\section{Deposition rate against ionised flux in HiPIMS}

\subsection{Flux balance}

In high-power impulse magnetron sputtering (HiPIMS) a target emits $S$ metal atoms per unit time into a plasma. We treat a steady state within the pulse, on three premises. Each sputtered atom becomes a singly charged ion with probability $a$. Each such ion returns to the target with probability $b$. The remaining atoms and the escaping ions reach the substrate and stick with the same constant probability $\xi$. The parameters $a$ and $b$ are independent and lie strictly between 0 and 1; end points are taken as limits.

A fraction $1-a$ of the metal leaves as atoms, $a(1-b)$ leaves as ions, and $ab$ returns. The deposition rate is therefore $\xi SR$, and the forward fraction $R$ and ionised flux fraction $F$ are
\begin{equation}\label{eq:RF}
R=1-ab,\qquad F=\frac{a(1-b)}{1-ab}.
\end{equation}
At fixed $S$, $R$ is the deposition rate relative to that without ionisation. It falls with both $a$ and $b$, whereas
\begin{equation}
\frac{\partial F}{\partial a}=\frac{1-b}{R^2}>0,\qquad
\frac{\partial F}{\partial b}=-\frac{a(1-a)}{R^2}<0 .
\end{equation}
Raising $a$ thus buys ionisation at the cost of rate, while lowering $b$ increases both. Solving Eq.~\eqref{eq:RF} for $a$ and substituting in $R$ gives the trade-off curve at fixed $b$,
\begin{equation}\label{eq:trade}
a=\frac{F}{1-b+bF},\qquad R=\frac{1}{1+\beta F},\qquad \beta=\frac{b}{1-b}.
\end{equation}
Here $\beta$ is the number of ions returned for each ion that escapes.

\subsection{Dimensional analysis}

To connect $a$ and $b$ with plasma quantities, consider a model in which atoms cross a uniform layer of thickness $L$ at speed $v$. They are ionised at frequency $\nu=n_ek$, where $n_e$ is the electron density and $k$ the rate coefficient. The ions leave the layer with normal kinetic energies $E$ redistributed according to $e^{-E/E_0}/E_0$. They meet a potential-energy barrier $U$ once, and those with $E<U$ return to the target.

The five quantities $\nu$, $L$, $v$, $U$ and $E_0$ involve three independent dimensions: length, time and energy. By the Buckingham theorem they form two dimensionless groups,
\begin{equation}\label{eq:groups}
\Lambda=\frac{n_ekL}{v},\qquad \chi=\frac{U}{E_0}.
\end{equation}
An atom survives the crossing with probability $e^{-\Lambda}$, and the energy distribution has weight $e^{-\chi}$ above the barrier. Hence
\begin{equation}\label{eq:closure}
a=1-e^{-\Lambda},\qquad b=1-e^{-\chi},\qquad
\frac{F}{1-F}=\left(e^{\Lambda}-1\right)e^{-\chi}.
\end{equation}
Model discharges with equal $\Lambda$ and $\chi$ have equal $R$ and $F$, whatever their size. In particular, the density needed for a given $a$ scales as $v/(kL)$.

\subsection{Limits of each parameter}

Put $u=1-a$, $w=1-b$ and $\gamma=a/(1-a)$. The forward fraction has the equivalent forms
\begin{equation}
R=1-ab=w(1+\beta u)=u(1+\gamma w).
\end{equation}
Inserting the appropriate form in $F=aw/R$ or $1-F=u/R$ and expanding the geometric series gives
\begin{align}
a\to0:&\quad F=a(1-b)\left[1+ab+O(a^2)\right],\label{eq:a0}\\
a\to1:&\quad 1-F=\frac{u}{w}\left[1-\beta u+O(u^2)\right],\label{eq:a1}\\
b\to0:&\quad F=a\left[1-(1-a)b+O(b^2)\right],\label{eq:b0}\\
b\to1:&\quad F=\gamma w\left[1-\gamma w+O(w^2)\right].\label{eq:b1}
\end{align}
In each line the other probability is held fixed. The series \eqref{eq:a0} and \eqref{eq:b0} converge throughout the allowed range, since $ab<1$. The series \eqref{eq:a1} requires $\beta u<1$, and \eqref{eq:b1} requires $\gamma w<1$.

For weak ionisation, the gain in $F$ and the loss in $R$ are both linear in $a$. For nearly complete ionisation, $R$ approaches the floor $1-b$, which is also the upper bound on the escaping ion fraction $RF=a(1-b)$. For weak return, $F$ approaches $a$ and the rate loss vanishes linearly in $b$. For strong return, $R$ approaches the neutral fraction $1-a$ and $F$ vanishes linearly in $1-b$.

The limits $a\to1$ and $b\to1$ do not commute: taking the first gives $F=1$, and taking the second gives $F=0$. Along a line $w=\kappa u$ into this corner,
\begin{equation}
R=(1+\kappa)u-\kappa u^2,\qquad F\to\frac{\kappa}{1+\kappa}\quad(u\to0).
\end{equation}
To leading order the rate is set by the sum of the two small escape probabilities, and the composition by their ratio.

\subsection{Crossovers}

The first crossover concerns the rate. Equation~\eqref{eq:trade} has the regimes
\begin{equation}
R=\begin{cases}
1-\beta F+O\!\left((\beta F)^2\right), & \beta F\ll1,\\[4pt]
\dfrac{1}{\beta F}\left[1-\dfrac{1}{\beta F}+O\!\left((\beta F)^{-2}\right)\right], & \beta F\gg1,
\end{cases}
\end{equation}
joined by the logarithmic slope
\begin{equation}\label{eq:slope}
\left(\frac{\partial\ln R}{\partial\ln F}\right)_b=-\frac{\beta F}{1+\beta F}=-ab .
\end{equation}
In the second regime, doubling $F$ halves the rate to leading order. The regimes meet at $\beta F=1$, where
\begin{equation}
R=\frac12,\qquad F_*=\frac{1-b}{b},\qquad a_*=\frac{1}{2b}.
\end{equation}
This point lies in the allowed range if $b>1/2$. For smaller $b$, more than half the metal goes forward at every $a$.

The second crossover concerns the composition. Ions and atoms arrive in equal numbers when $a(1-b)=1-a$, that is, when $\gamma w=1$. At fixed $b$, or at fixed $a>1/2$, this occurs respectively at
\begin{equation}\label{eq:half}
a_{1/2}=\frac{1}{2-b},\qquad b_{1/2}=2-\frac1a ,
\end{equation}
and at such a point $R=2(1-a)$. Comparison shows that $a_*<a_{1/2}$ when $b>2/3$. In that range, half the rate is lost before ions make up half the flux.

In the layer model, Eq.~\eqref{eq:closure} places the composition crossover at
\begin{equation}
\Lambda_{1/2}=\ln\left(1+e^{\chi}\right)=
\begin{cases}
\ln2+\chi/2+O(\chi^2), & \chi\ll1,\\
\chi+e^{-\chi}+O(e^{-2\chi}), & \chi\gg1.
\end{cases}
\end{equation}
For a high barrier, the density needed for $F=1/2$ grows linearly with $U$. The rate at that point, $R=2/(1+e^{\chi})$, falls exponentially.

\subsection{Scaling at fixed power}

Returning ions sputter and carry current, so fixed $S$ and fixed power are different constraints. Let $G$ singly charged gas ions strike the target per unit time. Let $Y_g$ and $Y_s$ be the sputter yields of gas and metal ions, both constant at a fixed target voltage. Take the target current $I$ to be carried by these two ion fluxes, with $q_e$ the elementary charge:
\begin{equation}
S=Y_gG+Y_s\,abS,\qquad I/q_e=G+abS .
\end{equation}
A steady state with $G>0$ requires $abY_s<1$. Eliminating $G$ gives
\begin{equation}
S=\frac{I}{q_e}\,\frac{Y_g}{1+ab\Delta},\qquad \Delta=Y_g-Y_s .
\end{equation}
At fixed voltage and current, the deposition rate relative to its value at $a=0$ is therefore
\begin{equation}\label{eq:rho}
\rho=\frac{1-ab}{1+ab\Delta}=\frac{1}{1+(1+\Delta)\beta F},
\end{equation}
where the last step uses $ab/(1-ab)=\beta F$. The trade-off keeps the form of Eq.~\eqref{eq:trade}, with $\beta$ replaced by $(1+\Delta)\beta$. The rate falls with $F$ provided $Y_s<1+Y_g$, and $\rho=R$ for equal yields.

\subsection{A titanium barrier layer}

Take titanium deposition with $a=0.8$ and $b=0.85$. Equation~\eqref{eq:RF} gives $R=0.320$ and $F=0.375$, and $\beta=5.67$ ions return for each that escapes. The slope \eqref{eq:slope} is $-0.68$.

The working point lies between the two crossovers. It is past the rate crossover at $a_*=0.588$, where $F_*=0.176$, and short of the composition crossover at $a_{1/2}=0.870$. Since $\beta u=1.13$ exceeds unity, the series about complete ionisation diverges here. The leading terms of Eqs.~\eqref{eq:a0} and \eqref{eq:b1} give $0.12$ and $0.60$, on either side of $F$.

For the layer model assume $k=10^{-13}\,\mathrm{m^3\,s^{-1}}$, $L=2\,\mathrm{cm}$, $v=3000\,\mathrm{m\,s^{-1}}$ and $E_0=2\,\mathrm{eV}$. The working point has $\Lambda=1.61$ and $\chi=1.90$, which in this model correspond to $n_e=2.4 \times 10^{18}\,\mathrm{m^{-3}}$ and $U=3.79\,\mathrm{eV}$. With assumed model yields $Y_g=0.6$ and $Y_s=0.5$, the product $abY_s=0.34$ is below unity, and Eq.~\eqref{eq:rho} gives $\rho=0.300$.

The table follows the trade-off at $b=0.85$. The last column is the model density relative to its value $n_{e0}$ at the working point.
\begin{center}
\begin{tabular}{ccccc}
\hline
$F$ & $a$ & $R$ & $\rho$ & $n_e/n_{e0}$\\
\hline
0.100 & 0.426 & 0.638 & 0.616 & 0.34\\
0.375 & 0.800 & 0.320 & 0.300 & 1\\
0.500 & 0.870 & 0.261 & 0.243 & 1.27\\
0.900 & 0.984 & 0.164 & 0.151 & 2.55\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:half} offers two routes from the working point to $F=1/2$. Raising $a$ to $0.870$ lowers $R$ to $0.261$. Lowering $b$ to $0.75$, which in the model means reducing the barrier to $2.77\,\mathrm{eV}$, raises $R$ to $0.400$. At equal sputtered flux and equal ionised fraction, the second route deposits 1.53 times as fast as the first.

Raising $a$ costs rate as $F$ grows, whereas lowering $b$ gains it, as the plot shows with $R=1/(1+\beta F)$ at fixed $b=0.85$ and $R=(1-a)/(1-F)$ at fixed $a=0.8$. The curves cross at the working point, $F=0.375$, and have separated to $R=0.261$ and $R=0.400$ at $F=1/2$. The second route ends at $F=a$ and $R=1$ as $b\to0$, so a higher ionised fraction can be reached only by also raising $a$.

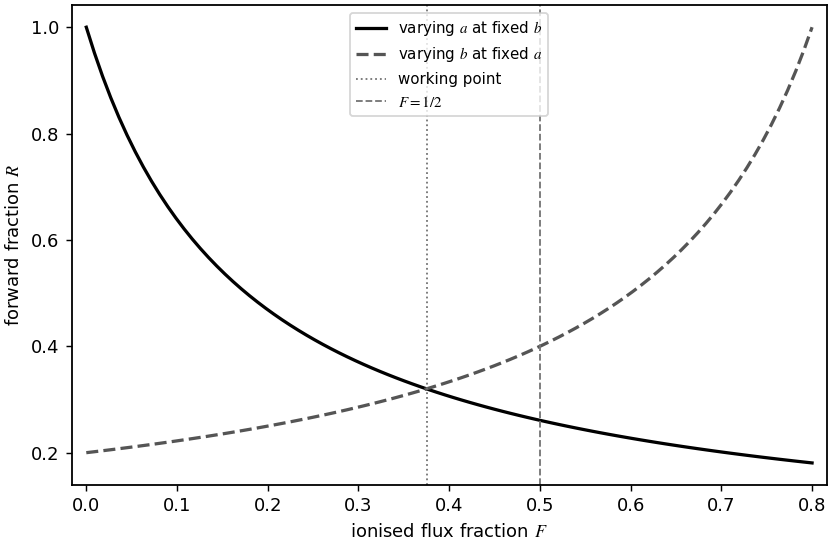

